# The six-j symbol: symplectic derivation and uniform d-matrix approximation

## Statement

Set $\hbar=1$. Four angular momenta $j_1,\dots,j_4$ with integer sum are coupled to total zero. These singlets span a space of dimension $D$, with one basis labelled by the pair resultant $j_{12}$ and another by $j_{23}$. Put $J_i=j_i+\tfrac12$ for $i=1,2,3,4,12,23$, and $\sigma=(-1)^{j_1+j_2+j_3+j_4}$.

Four vectors $\mathbf J_r$ of lengths $J_r$ and zero sum form a quadrilateral with diagonals $J_{12}=|\mathbf J_1+\mathbf J_2|$ and $J_{23}=|\mathbf J_2+\mathbf J_3|$. The six lengths are the edges of a tetrahedron with volume $V$ and exterior dihedral angles $\psi_i$. A pair $(j_{12},j_{23})$ is *allowed* if $V^2>0$ and *forbidden* if $V^2<0$; the *caustic* is $V=0$.

**Phase space.** The shapes of the quadrilateral form a sphere of symplectic area $2\pi D$, on which

$$P\equiv|\{J_{12},J_{23}\}|=\frac{6}{J_{12}J_{23}}\,V.\tag{1}$$

**Ponzano–Regge formula.** In the allowed region

$$\begin{Bmatrix}j_1&j_2&j_{12}\\ j_3&j_4&j_{23}\end{Bmatrix}\approx\frac{\sigma\cos(S/2-\pi/4)}{\sqrt{12\pi V}},\tag{2}$$

$$\frac S2=\pi\sum_{r=1}^4J_r-\sum_{\text{six edges}}J_i\psi_i .\tag{3}$$

Here $S$ is the area between the level curves of $J_{12}$ and $J_{23}$ in which both exceed their given values.

**Uniform formula.** Define $j$, $K$, $m$ and $m'$ by

$$K=j+\tfrac12=\frac D2,\qquad m=j-(j_{12}^{\max}-j_{12}),\qquad m'=j-(j_{23}^{\max}-j_{23}),$$

and let $d^j_{mm'}(\beta)=\langle jm|e^{-i\beta \hat J_y}|jm'\rangle$ with $0<\beta<\pi$. Then, on both sides of the caustic and on it,

$$\begin{Bmatrix}j_1&j_2&j_{12}\\ j_3&j_4&j_{23}\end{Bmatrix}\approx\sigma(-1)^{j-m'}\sqrt{\frac{Q}{24V}}\;d^j_{mm'}(\beta),\tag{4}$$

where $Q^2=(K^2-m^2)\sin^2\beta-(m'-m\cos\beta)^2$. The angle $\beta$ solves

$$\frac{S_d}{2}\equiv K\kappa-m\phi-m'\eta=\frac S2,\tag{5}$$

with $R_m=\sqrt{K^2-m^2}$ and

$$\cos\phi=\frac{m'-m\cos\beta}{R_m\sin\beta},\quad \cos\eta=\frac{m-m'\cos\beta}{R_{m'}\sin\beta},\quad \cos\kappa=\frac{mm'-K^2\cos\beta}{R_mR_{m'}}.\tag{6}$$

**Premises.** The six lengths, and the distances of $J_{12}$ and $J_{23}$ from the ends of their ranges, are large and of the same order. The sign $\approx$ denotes the leading order of the WKB method with Airy connection. Where the level curves touch, the tangency is simple.

## Derivation

### 1. The reduced phase space

Each vector moves on a sphere of radius $J_r$, with the Poisson bracket

$$\{F,G\}=\sum_r\mathbf J_r\cdot(\nabla_rF\times\nabla_rG).$$

Imposing zero sum and identifying configurations that differ by a rotation leaves $8-3-3=2$ dimensions. The flow generated by $J_{12}$ rotates $\mathbf J_1$ and $\mathbf J_2$ about their sum at unit angular speed and leaves the other two vectors fixed. It therefore changes the signed exterior dihedral angle $\psi$ about that diagonal at unit rate, and the area element is $dJ_{12}\,d\psi$.

The triangle inequalities confine $J_{12}$ between

$$\max(|J_1-J_2|,|J_3-J_4|)=j_{12}^{\min}\quad\text{and}\quad \min(J_1+J_2,J_3+J_4)=j_{12}^{\max}+1,$$

an interval of length $D$. At each end a triangle collapses, and the circle of $\psi$ shrinks to a point, or folds into a segment if $J_{12}=0$. The cylinder thus closes into a sphere of area $2\pi D$. The same construction applies to $J_{23}$.

The two *caps*, in which $J_{12}$ or $J_{23}$ exceeds its given value, have the areas

$$A=2\pi\left(j_{12}^{\max}-j_{12}+\tfrac12\right)=2\pi(K-m),\qquad A'=2\pi(K-m').$$

These satisfy the Bohr–Sommerfeld rule.

### 2. The bracket

The two diagonals share the single vector $\mathbf J_2$, so

$$\{J_{12},J_{23}\}=\frac{\mathbf J_2\cdot[(\mathbf J_1+\mathbf J_2)\times(\mathbf J_2+\mathbf J_3)]}{J_{12}J_{23}}=\frac{\mathbf J_2\cdot(\mathbf J_1\times\mathbf J_3)}{J_{12}J_{23}}.$$

The modulus of the triple product is six times the volume $V$, which proves (1).

Take the diagonal $J_{12}$ as an axis, with the origin at the tail of $\mathbf J_1$. The two vertices off this axis have heights

$$z=\frac{J_{12}^2+J_1^2-J_2^2}{2J_{12}},\qquad z'=\frac{J_{12}^2+J_4^2-J_3^2}{2J_{12}}$$

and axial distances $\rho=\sqrt{J_1^2-z^2}$ and $\rho'=\sqrt{J_4^2-z'^2}$. Their separation is $J_{23}$, so

$$J_{23}^2=J_1^2+J_4^2-2zz'+2\rho\rho'\cos\psi,\qquad V=\frac{J_{12}\,\rho\rho'}{6}\,|\sin\psi|.\tag{7}$$

With the edges relabelled, (7) gives every $\psi_i$ from the lengths. In the allowed region the level curves cross at the two points $\psi=\pm\psi_{12}$. These are mirror-image tetrahedra with equal $P$.

### 3. Amplitude and phase

With suitable phases of the basis states, the overlap of the two bases is

$$U=\langle j_{12}|j_{23}\rangle=2\sigma\sqrt{J_{12}J_{23}}\begin{Bmatrix}j_1&j_2&j_{12}\\ j_3&j_4&j_{23}\end{Bmatrix}.$$

When $j_{12}$ or $j_{23}$ is maximal, Racah's sum for the six-j symbol has a single term, of sign $\sigma$. The last row and column of $U$ are therefore positive. By the Wigner–Eckart theorem the operator $(\hat{\mathbf J}_2+\hat{\mathbf J}_3)^2$ is tridiagonal in $j_{12}$. Its top eigenvector is the positive last column, so its off-diagonal elements are positive. This matches the positive coefficient of $\cos\psi$ in (7), with $e^{\pm i\psi}$ shifting $j_{12}$ by one. The WKB branches are then $\exp(\pm i\int\psi_{12}\,dJ_{12})$.

A state of given $j_{23}$ is spread uniformly over the angle conjugate to $J_{23}$, whose period is $2\pi$. Along that motion $J_{12}$ changes at the rate $P$. Each branch spends the fraction $1/(2\pi P)$ of a period in a unit interval of $J_{12}$, and so has the amplitude $(2\pi P)^{-1/2}$.

By (7), $J_{23}$ exceeds its given value for $|\psi|<\psi_{12}$. The caps therefore overlap in the area

$$S=2\int_{J_{12}}^{j_{12}^{\max}+1}\psi_{12}(x)\,dx,\tag{8}$$

where $x$ is the running length of the diagonal. Above the upper turning point, $\psi_{12}$ in (8) is $0$ or $\pi$.

Descending from its positive last entry to that turning point, $U$ keeps its sign in the first case and alternates in the second. In the first case the Airy connection gives $\cos(S/2-\pi/4)$. In the second it applies to $(-1)^\nu U$, where $\nu=j_{12}^{\max}-j_{12}$, with $\pi-\psi_{12}$ in place of $\psi_{12}$. It gives

$$(-1)^\nu\cos\left[\pi\left(\nu+\tfrac12\right)-S/2-\pi/4\right]=\cos(S/2-\pi/4).$$

In both cases, therefore,

$$U\approx\sqrt{\frac{2}{\pi P}}\cos\left(\frac S2-\frac\pi4\right).\tag{9}$$

Dividing by $2\sigma\sqrt{J_{12}J_{23}}$ and inserting (1) yields (2).

Equation (8) and its counterpart for $J_{23}$ give $d(S/2)=-\psi_{12}\,dJ_{12}-\psi_{23}\,dJ_{23}$. Schläfli's identity $\sum J_i\,d\psi_i=0$ then makes $S/2+\sum J_i\psi_i$ constant at fixed $J_1,\dots,J_4$. Evaluate it at a convex planar quadrilateral, where $\psi_{12}=\psi_{23}=0$ and the other four angles are $\pi$. There neither curve enters the other's cap, so $S=0$. The constant is $\pi\sum J_r$, which proves (3).

### 4. The sphere of the d matrix

A single vector $\mathbf K$ of length $K$ moves on a sphere with area element $dK_z\,d\phi$ and total area $4\pi K=2\pi D$. Let $\mathbf n=(\sin\beta,0,\cos\beta)$. Then $d^j_{mm'}(\beta)$ is the overlap of the states belonging to the circles $K_z=m$ and $K_n\equiv\mathbf K\cdot\mathbf n=m'$. Their caps have the areas $A$ and $A'$ found above. The counterparts of (7) and (1) are

$$K_n=m\cos\beta+R_m\sin\beta\cos\phi,\qquad |\{K_z,K_n\}|=|K_y|\sin\beta=Q,$$

the last equality holding at the crossings.

Put $\cos\theta=m/K$ and $\cos\theta'=m'/K$. The $z$ axis, $\mathbf n$ and one crossing span a spherical triangle with sides $\theta,\theta',\beta$ and angles $\phi,\eta,\pi-\kappa$ at these three vertices. The spherical cosine rule gives (6). The overlap of the caps consists of two sectors less two such triangles:

$$S_d=K\left[2\phi(1-\cos\theta)+2\eta(1-\cos\theta')-2(\phi+\eta-\kappa)\right].$$

This reduces to the expression in (5).

By Wigner's formula, $(-1)^{j-m'}d^j_{mm'}$ is positive for $m=j$ and for $m'=j$. Step 3 therefore applies to it unchanged:

$$(-1)^{j-m'}d^j_{mm'}(\beta)\approx\sqrt{\frac{2}{\pi Q}}\cos\left(\frac{S_d}{2}-\frac\pi4\right).\tag{10}$$

### 5. Matching the areas

The level curves cut the first sphere into four regions, of areas $S$, $A-S$, $A'-S$ and $2\pi D-A-A'+S$. An area-preserving map of the curves onto the circles must preserve all four. The choices of $j$, $m$ and $m'$ have matched $D$, $A$ and $A'$, and the remaining condition is (5).

In the allowed region (5) has a unique root. Since $K_y$ generates changes of $\beta$, the rate at which the arc between the crossings sweeps out area is the difference of $K_y$ at its ends:

$$\frac{\partial S_d}{\partial\beta}=-\frac{2Q}{\sin\beta}<0.$$

As $\beta$ runs from $|\theta-\theta'|$ to $\min(\theta+\theta',\,2\pi-\theta-\theta')$, the area $S_d$ falls from $\min(A,A')$ to $\max(0,\,A+A'-2\pi D)$. The overlap $S$ of any two regions of areas $A$ and $A'$ lies between these same bounds.

At the root the cosines in (9) and (10) coincide, so

$$U\approx(-1)^{j-m'}\sqrt{Q/P}\;d^j_{mm'}(\beta).\tag{11}$$

With (1), this is (4).

### 6. Passage through the caustic

At a caustic one of the four regions, of area $w$, shrinks to zero. Because $A/2$ and $A'/2$ are odd multiples of $\pi/2$, we have $\cos(S/2-\pi/4)=\pm\cos(w/2-\pi/4)$, with the same sign on both spheres.

By the Chester–Friedman–Ursell theorem, two merging branches are represented by the Airy function and its derivative. The coefficient of the derivative is proportional to the difference of the two amplitudes, which vanishes for mirror images. Hence

$$U\approx\pm\sqrt{2/P}\;\zeta^{1/4}\operatorname{Ai}(-\zeta),\qquad \zeta=(3w/4)^{2/3},$$

with $\zeta$ continued to negative values in the forbidden region. The same expression with $Q$ in place of $P$ represents $(-1)^{j-m'}d^j_{mm'}$. Matching makes $\zeta$ equal on the two spheres, so the Airy factors cancel and (11) persists.

Near a simple tangency the gap between the curves is parabolic. The bracket is then proportional to the separation of the crossings, and $w$ to the cube of that separation. Thus $w\propto P^3$ and $w\propto Q^3$, and $Q/P$ has a finite, nonzero limit.

In the forbidden region take $V=i|V|$ and $Q=i|Q|$. The sine of each angle is a positive multiple of $V$ or $Q$. An angle with cosine $c$ therefore continues to $i\operatorname{arcosh}c$ for $c>1$, and to $\pi-i\operatorname{arcosh}|c|$ for $c<-1$. Choose $\beta$ on the side where the same region has vanished on both spheres. The real parts of (5) then agree, and the imaginary parts fix $\beta$.

## Illustration: a Ni₄ tetrahedron

Model the cluster as four spins, each with the assumed value $s$ = 1. This tests the formulas at small quantum numbers, outside the premise of large lengths. There are three singlets, and $U^2$ is the probability of finding the pair spin $j_{23}$ in the singlet of pair spin $j_{12}$.

Here $\sigma=1$, $j=1$, $m=j_{12}-1$ and $m'=j_{23}-1$, and all four sides have the length $a=3/2$. With $x=J_{12}$ and $y=J_{23}$, equations (1) and (7) give

$$P^2=a^2-\frac{x^2+y^2}{4},\qquad \cos\psi_r=-\frac{xy}{\sqrt{(4a^2-x^2)(4a^2-y^2)}}\quad(r=1,\dots,4),$$

$$\cos\psi_{12}=\frac{2y^2}{4a^2-x^2}-1,\qquad \cos\psi_{23}=\frac{2x^2}{4a^2-y^2}-1.$$

The required matrix elements are

$$d^1_{11}=d^1_{-1,-1}=\frac{1+\cos\beta}{2},\quad d^1_{-1,1}=\frac{1-\cos\beta}{2},\quad d^1_{-1,0}=d^1_{01}=\frac{\sin\beta}{\sqrt2},\quad d^1_{00}=\cos\beta.$$

The symbol and both approximations are symmetric under exchange of $j_{12}$ and $j_{23}$, so six entries suffice. The last column is the relative deviation of (4) from the value of Racah's sum.

| $j_{12},j_{23}$ | $P^2$ | $\beta$ (rad) | Racah's sum | Eq. (2) | Eq. (4) | Deviation (%) |
|---|---|---|---|---|---|---|
| 0, 0 | 2.125 | 1.370 | 0.3333 | 0.5389 | 0.4295 | 28.9 |
| 0, 1 | 1.625 | 1.804 | -0.3333 | -0.3944 | -0.3627 | 8.8 |
| 0, 2 | 0.625 | 2.225 | 0.3333 | 0.3928 | 0.3610 | 8.3 |
| 1, 1 | 1.125 | 2.039 | 0.1667 | 0.1668 | 0.1690 | 1.4 |
| 1, 2 | 0.125 | 2.290 | 0.1667 | 0.2591 | 0.1672 | 0.3 |
| 2, 2 | -0.875 | 2.422 | 0.0333 | forbidden | 0.0323 | -3.0 |

Formula (4) gives all six signs correctly. Its largest deviation occurs at $(0,0)$, where both diagonals have their smallest quantized length, $1/2$. The entry $(1,2)$ is the allowed one with the smallest $P$; there (2) deviates by 55.5 % and (4) by 0.3 %. For the forbidden entry $(2,2)$ the half area $S/2$ is purely imaginary, with imaginary part −0.921, and matching it gives the symbol with a deviation of -3.0 %.

The six-j symbol for $s$ = 1 and $j_{23}=2$ is plotted against $j_{12}$, with (4) extended between the integers by writing the factorials in $d^1_{m1}$ as gamma functions. This curve passes smoothly through the caustic at $j_{12}$ = 1.16 and stays close to Racah's sum on both sides. Formula (2) applies only to the two allowed entries and overshoots most at the one next to the caustic.

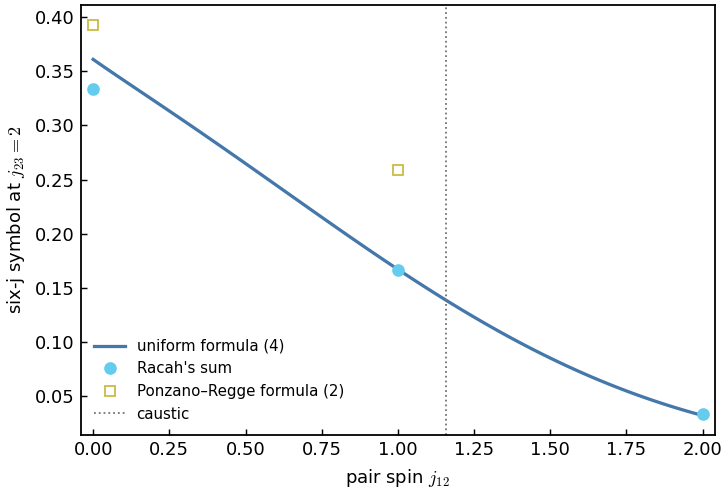

